Pyrazine between two model electrodes, each a chain with one orbital per site. I kept a single molecular orbital at a time and computed its transmission at the Fermi energy $E_F$, with the width fixed at its value there. "PBE" marks the raw orbital energy. "Corrected" marks the level after a shift towards the energy for really adding or removing an electron, which moves it away from $E_F$.

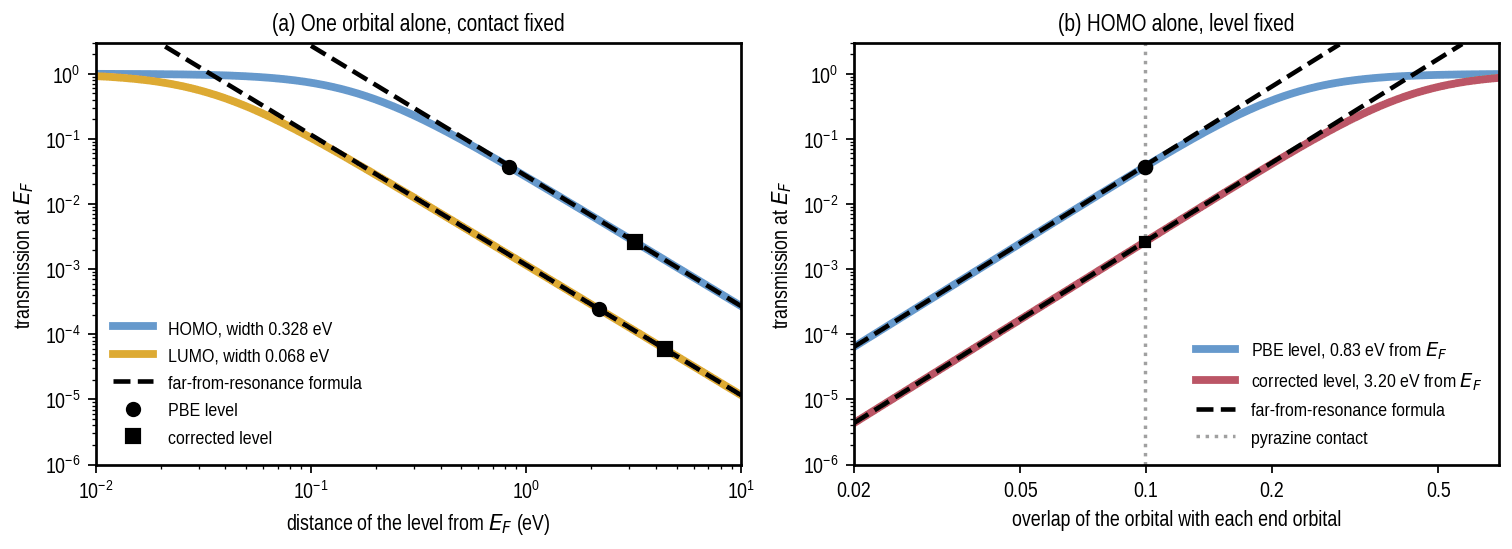

Both panels have long straight stretches, so there are power laws. In (a), one decade of distance costs two decades of transmission. The lines in (b) look about equally steep, but the horizontal axis there fits only about a decade and a half into the width that holds three in (a). The power must be about twice as large, so I count. Along the blue curve, from overlap 0.02 to 0.1, the transmission climbs from about $6\times10^{-5}$ to about $4\times10^{-2}$, a factor of 600 or 700. The overlap grew by 5, and $5^4=625$. Fourth power, then.

Why four? The electron has to get in and out again. Each step brings one factor of the overlap $S$, and being a distance $d$ off resonance brings $1/d$. The amplitude goes as $S^2/d$, and the transmission is its square:

$$T\propto\frac{S^4}{d^2}.$$

So contact and level position can be traded. Moving the HOMO from 0.83 to 3.20 eV should be undone by an overlap larger by

$$\sqrt{3.20/0.83}\approx1.96.$$

Nearly four times the distance, paid for by not quite twice the overlap.

Check it in (b). Start at the black square on the dotted line and go left at constant height until the blue curve. The overlap read there, times 1.96, should bring me back to the dotted line. It does, as well as I can read the axis.

Now the odd part. The blue and red curves look like one curve slid sideways, *including the bend at the top*. But up there the power law is finished: the dashed lines run on past 1, which one orbital can't transmit. Does the trade survive where the law that gave it fails?

Test at $T=0.5$, well into the bend. Blue gets there at an overlap of about 0.22. If the trade still holds, red should get there at $0.22\times1.96\approx0.43$. I follow the red curve up to that height, and it passes between the ticks at 0.2 and 0.5, close to the second, as it should.

The full one-orbital formula shows why. With $\gamma$ for half the level width,

$$T=\frac{\gamma^2}{d^2+\gamma^2}=\frac{1}{1+(d/\gamma)^2}.$$

Only the ratio $d/\gamma$ enters. In this contact model $\gamma\propto S^2$, so any change that keeps $S^2/d$ fixed keeps $T$ fixed, near resonance or far from it. The fourth power is only the far end of this rule. The bend comes where $d$ and $\gamma$ are equal, and there $T=1/2$.

One caution before I use this on the whole molecule. Between circle and square in (b) the HOMO alone loses a factor of about 14. With all orbitals present, the same correction lowers the transmission by about 60, because their amplitudes interfere. The trade belongs to one orbital, not to the junction.

New case, for panel (a): how close to $E_F$ must the LUMO come to transmit as much, on its own, as the corrected HOMO does? Here the contacts are fixed and the widths differ, so the quantity to keep is distance divided by width:

$$\frac{d_{\rm LUMO}}{0.068\ \text{eV}}=\frac{3.20\ \text{eV}}{0.328\ \text{eV}}.$$

Work out $d_{\rm LUMO}$ first. Then start at the square on the blue curve, go left at constant height to the yellow one, and read the distance below it.